Dear colleague,

The time you need to wait before the ultraviolet exposure follows from one force balance, and a single misplaced pressure in it changes the answer by a factor 3/2. Below I first make that mistake on purpose, then find it and repair it.

THE MODEL

Your mesa is a plane, raised strip on the template, of width W = 100 µm and of length much greater than W. Deep drainage trenches surround it. It is pressed on a spin-on film of liquid resist on a flat wafer. The film starts at thickness h₀ = 200 nm and is to be thinned to hf = 20 nm.

These are the premises:

• The resist is a Newtonian liquid of constant viscosity μ, for which I take the assumed value 0.01 Pa s. The times below are therefore those of a model resist.
• Mesa and wafer are rigid, smooth and parallel, and the liquid sticks to both.
• The gap h is much smaller than W. Here h₀ is less than a hundredth of W.
• Inertia of liquid and template, capillary forces and flow out of the two short ends are left out.
• The trenches stay open to the ambient gas, so the liquid at the long edges of the mesa is at ambient pressure.

All pressures are measured from ambient. The symbol p means the load on the mesa divided by the mesa area, and it is held at 100 kPa. The coordinate x runs across the strip from its centre line, z runs upward from the wafer, and V = −dh/dt is the closing speed, positive while the film thins.

THE PRESSURE UNDER THE MESA

This part is sound and serves both the wrong and the right derivation.

Between the centre line and the position x, the liquid has the cross-section hx. It shrinks at the rate Vx. By symmetry nothing crosses the centre line, so the flow past x, per unit length of strip, is

q(x) = Vx.

In a thin gap the pressure does not vary with z, and the momentum balance is μ ∂²u/∂z² = dP/dx, where P(x) is the local pressure. With u = 0 at z = 0 and at z = h, it gives

u = −(1/(2μ)) (dP/dx) z(h − z),
q = −(h³/(12μ)) dP/dx.

Equating the two expressions for q gives dP/dx = −12μVx/h³. With P = 0 at x = ±W/2,

P(x) = (6μV/h³) (W²/4 − x²).

This is a parabola with its peak on the centre line:

P_peak = 3μVW²/(2h³).

WRONG ATTEMPT: THE RESULT OF THIS SECTION IS FALSE

"The liquid is driven outward from the centre, where the pressure is greatest. The applied pressure p is therefore the pressure at the centre:

p = P_peak = 3μVW²/(2h³).

Solving for the closing speed gives

V = 2ph³/(3μW²).

With V = −dh/dt, separation of variables and integration from h₀ down to hf give

t_wrong = (3μW²/(4p)) (1/hf² − 1/h₀²).

For the mesa this is 1.86 s."

The units are right, the time grows as W², and it rises when hf is made smaller. None of these three checks finds the fault.

THE SYMPTOM

Add up the force that the liquid exerts on the mesa. In the wrong attempt the pressure is p at the centre and falls to zero at the edges:

P(x) = p(1 − 4x²/W²).

Its integral across the strip is

∫ P dx = (2/3) pW, from x = −W/2 to x = W/2.

The load per unit length of strip is pW = 10 N/m, but the liquid pushes back with 6.67 N/m. One third of the load rests on nothing. Since inertia has been left out, the two forces must be equal at every moment, so the wrong closing speed contradicts the model from which it was derived.

THE FAULTY LINE

The faulty line is "p = P_peak". By its definition, p is load divided by area. The force balance therefore ties it to the average of P(x) over the mesa:

p = (1/W) ∫ P dx.

For a parabola that vanishes at both edges, the average is two thirds of the peak. The argument that the liquid starts from the centre does not alter this, because the load acts on the whole mesa.

THE MENDED DERIVATION

Average the pressure found above. The mean of W²/4 − x² across the strip is W²/4 − W²/12 = W²/6, so

p = (6μV/h³)(W²/6) = μVW²/h³.

The closing speed is

V = −dh/dt = ph³/(μW²).

Separate the variables:

dt = −(μW²/p) dh/h³.

Integration from h₀ at time zero to hf at time t gives

t = (μW²/(2p)) (1/hf² − 1/h₀²).

This is the thinning time of the film. Solved for the thickness at any time t, it reads

h(t) = h₀ / √(1 + 2ph₀²t/(μW²)).

An energy balance confirms the factor without using the average of P. The load does work at the rate pWV per unit length. The liquid turns work into heat at the rate

∫∫ μ(∂u/∂z)² dz dx = μV²W³/h³,

with u = 6Vxz(h − z)/h³. Setting the two rates equal gives p = μVW²/h³ again. With the wrong closing speed, the heat would account for two thirds of the work, which is the same missing third as in the force balance.

WHAT THIS MEANS FOR YOUR MESA

The right thinning time is 1.24 s. The pressure on the centre line is 3p/2 = 150 kPa throughout the thinning, because the mean is held at p and the shape of the parabola does not change.

The closing speed falls as h³. It is 8 µm/s at the start and 8 nm/s at the end. The last halving of the thickness, from 40 nm to 20 nm, takes 0.938 s, which is more than half of the total time.

Each long edge must pass a liquid cross-section of (h₀ − hf)W/2 = 9 µm² into its trench. The trench needs more free cross-section than this, above the resist already lying there, if it is to stay open to the gas as the model requires.

THE SIZE OF THE ERROR

Dividing the two results gives

t_wrong/t = 3/2.

The viscosity, the width, the load and both thicknesses cancel. A series of mesas of different widths would therefore confirm the W² law and still leave the slip hidden. The force balance reveals it, and so does the absolute time if the viscosity is known independently.

For your mesa the comparison is:

Right time: 1.24 s
Wrong time: 1.86 s
Excess: 0.619 s

If you keep pressing until the wrong time has passed, the film does not stop at hf. Putting t_wrong into h(t) gives a thickness of 16.4 nm, which is 3.64 nm below the target.

The plot below shows the film thickness against pressing time, after the first steep fall, according to the right and the wrong closing speed, with W = 100 µm, h₀ = 200 nm, p = 100 kPa and μ = 0.01 Pa s. The right curve crosses the target at 1.24 s and continues below it, while the wrong curve does not get there until 1.86 s.

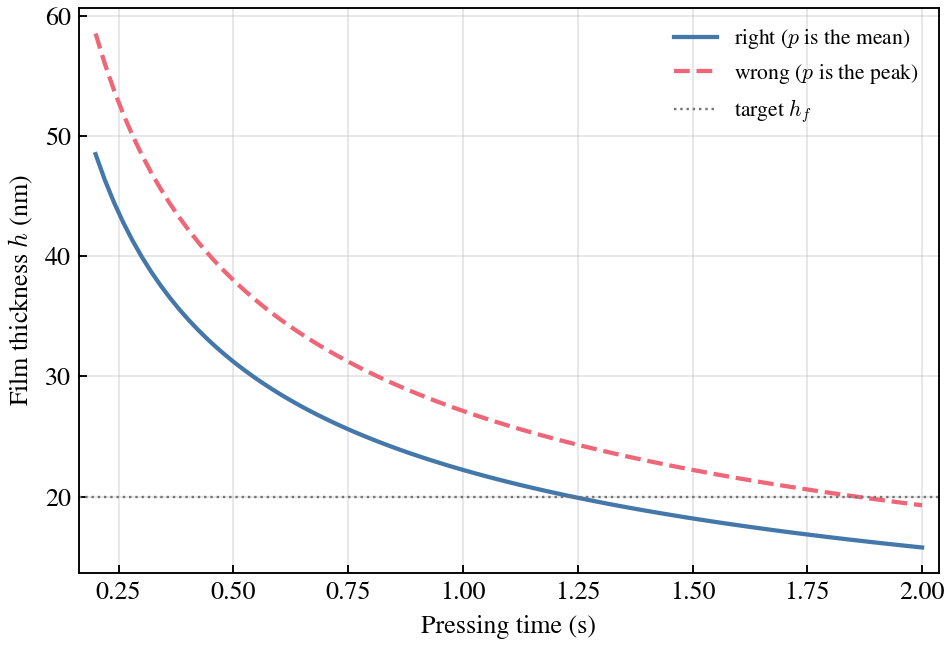

The slip also spoils two other uses of the formula:

• If you measure the thinning time and infer the viscosity, the wrong formula returns 2/3 of the right value.
• If you fix the time and ask for the load, the wrong formula demands 3/2 of the load you need.

There is one case in which the factor 3/4 belongs in the formula. Suppose a sensor on the centre line reads P_peak, and you insert that reading. Then p = 2P_peak/3, and the right result becomes

t = (3μW²/(4P_peak)) (1/hf² − 1/h₀²).

The prefactor thus depends on which pressure stands in the denominator, so write beside the symbol whether it is the mean or the peak.

WHY THE FIELD WIDTH MATTERS, AND HOW JETTED RESIST AVOIDS IT

At the same mean pressure, a strip twice as wide takes four times as long, here 4.95 s. One factor W comes from the larger flow that must pass the edge, the other from the longer path along which the pressure has to drive it.

Now let the same resist be jetted as long parallel ridges of pitch a, with just enough liquid to fill the gap at thickness hf. Take each ridge to have a rectangular cross-section of width w and height h, to touch both surfaces, and to have ambient gas at its edges until it meets its neighbours. Capillary forces are again left out. The volume is fixed, so

wh = a·hf.

Each ridge carries the load of its own pitch, pa per unit length. Its mean pressure is therefore pa/w, and the strip result with w in place of W gives

pa/w = μVw²/h³.

Inserting w = a·hf/h yields

V = ph⁶/(μa²hf³).

Integration from a starting height hs to hf gives the time at which the ridges meet:

t_ridge = (μa²/(5p·hf²)) [1 − (hf/hs)⁵].

The field width has dropped out and the pitch has taken its place, because no liquid has to leave its own pitch. For a = 20 µm, hs = 100 nm and the same viscosity, load and final thickness, the ridges meet after 20.0 ms. The spin-on film under your mesa takes 62 times as long.

For the spin-on film, then, set the delay before exposure from t = (μW²/(2p)) (1/hf² − 1/h₀²), with p as load divided by mesa area.